**Q: Can two calorimetric readings on a hot electron gas give both its density and its mass?**

A laser pulse heats the electrons of a heavily n-doped semiconductor film, a model system, from a cold start to T = 3000 K. My readings, made up for this exercise and rounded as data are:

• energy taken up by the electrons: w = 1.04 × 10⁷ J/m³
• their heat capacity at T and fixed volume: c = 5200 J/(m³ K)

The standard uncertainty of w, c and T is 1 % each, and the three errors are independent. What are the electron density n and effective mass m, and how certain are they? What is C_P/C_V of this gas?

**A:** Yes. The ratio w/(cT) fixes the degeneracy; n and m then follow.

**Premises**

The electrons form an ideal gas in one isotropic parabolic band with two spin states. Density and mass stay constant during heating, the lattice takes up none of w, and the cold start counts as T = 0. Energies are measured from the band edge, μ is the chemical potential, and η = μ/kT. The Fermi-Dirac integrals are

F_j(η) = [1/Γ(j+1)] ∫₀^∞ x^j dx/(1 + e^(x−η)), j > −1.

I write F₃, F₁, F₋₁ for orders 3/2, 1/2, −1/2: the subscript is twice the order. Differentiation lowers the order by one, and F₋₃ denotes dF₋₁/dη.

**Heat capacity at any degeneracy**

Density and energy density are

n = N_c F₁, with N_c = 2(mkT/2πħ²)^(3/2)
U/V = (3/2) nkT F₃/F₁

At fixed n, T^(3/2) F₁ is constant, so T dη/dT = −(3/2) F₁/F₋₁. Differentiating U/V gives

g ≡ c/(nk) = (15/4) F₃/F₁ − (9/4) F₁/F₋₁.

The energy at T = 0 is (3/5) nE_F, where E_F = ħ²(3π²n)^(2/3)/(2m). Comparison with n = N_c F₁ gives

a ≡ E_F/kT = (3√π F₁/4)^(2/3)
e ≡ w/(nkT) = (3/2) F₃/F₁ − (3/5) a

**Finding the degeneracy**

Density cancels from R = w/(cT) = e/g, which leaves a function of η alone.

Dilute limit: F_j ≈ e^η − e^(2η)/2^(j+1) gives g ≈ (3/2)(1 − u/2^(7/2)) with u = n/N_c, and R → 1.

Degenerate limit: the Sommerfeld expansion gives g ≈ (π²/2) kT/E_F and e ≈ (π²/4) kT/E_F, so R → 1/2.

In between:

η = −2: R = 0.909
η = 0: R = 0.779
η = 1: R = 0.703
η = 2: R = 0.640
η = 3: R = 0.594

The readings give R = 0.667, between the entries for η = 1 and η = 2. Solving e/g = R there gives η = 1.55, and with it g = 1.25 and a = 2.05. Hence

n = c/(kg) = 3.01 × 10²⁰ cm⁻³
E_F = akT = 0.529 eV
m = ħ²(3π²n)^(2/3)/(2E_F) = 0.310 free-electron masses

Does the measured R single out one degeneracy? The plot shows R = e/g against η, which is its only variable, together with the two limits and the value from the readings. Over the range shown, the curve falls steadily from near 1 towards 1/2 and crosses the measured value just once, at η = 1.55.

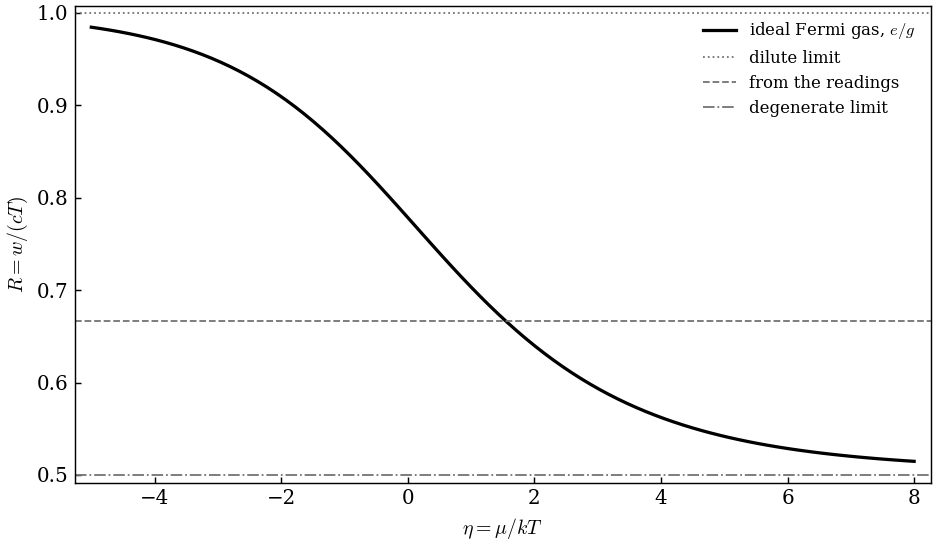

**How the errors carry through**

Let r denote a small relative error, kept to first order, and let θ = kT/E_F = 1/a. Since w = nE_F θe and c = ∂w/∂T at fixed n,

d ln(θe)/d ln θ = g/e = 1/R.

Define s = d ln g/d ln θ. From θ ∝ F₁^(−2/3), dη/d ln θ = −(3/2) F₁/F₋₁, so

s = −(3/2)(F₁/F₋₁)(1/g) × [3/2 − (15/4) F₃F₋₁/F₁² + (9/4) F₁F₋₃/F₋₁²] = 0.255.

Then

K ≡ d ln R/d ln θ = 1/R − 1 − s = 0.245
r_θ = (r_w − r_c − r_T)/K

An error in R is therefore multiplied by 1/K = 4.08 on its way to θ. The parameters inherit

r_n = r_c − s r_θ
r_E = r_T − r_θ
r_m = (2/3) r_n − r_E

With q = (1 − 2s/3)/K = 3.39, the last line becomes

r_m = q r_w − (q − 2/3) r_c − (q + 1) r_T.

The three input errors are independent, so their contributions add in quadrature. The standard uncertainties are

n: 2.5 %
E_F: 7.7 %
m: 6.2 %

The density is the better determined of the two parameters you asked for. For the mass, temperature has the largest coefficient, so with equal relative errors it contributes most.

**C_P/C_V**

Take C_P at constant carrier pressure P and fixed electron number, with m unchanged. For this gas P = (2/3)U/V, so the enthalpy is (5/3)U. Constant P keeps T^(5/2) F₃ constant, hence T dη/dT = −(5/2) F₃/F₁. Differentiating the enthalpy and dividing by C_V gives

C_P/C_V = (5/3) F₃F₋₁/F₁² = 1.32.

This ratio needs η alone, so it follows from R without a separate value of n or m.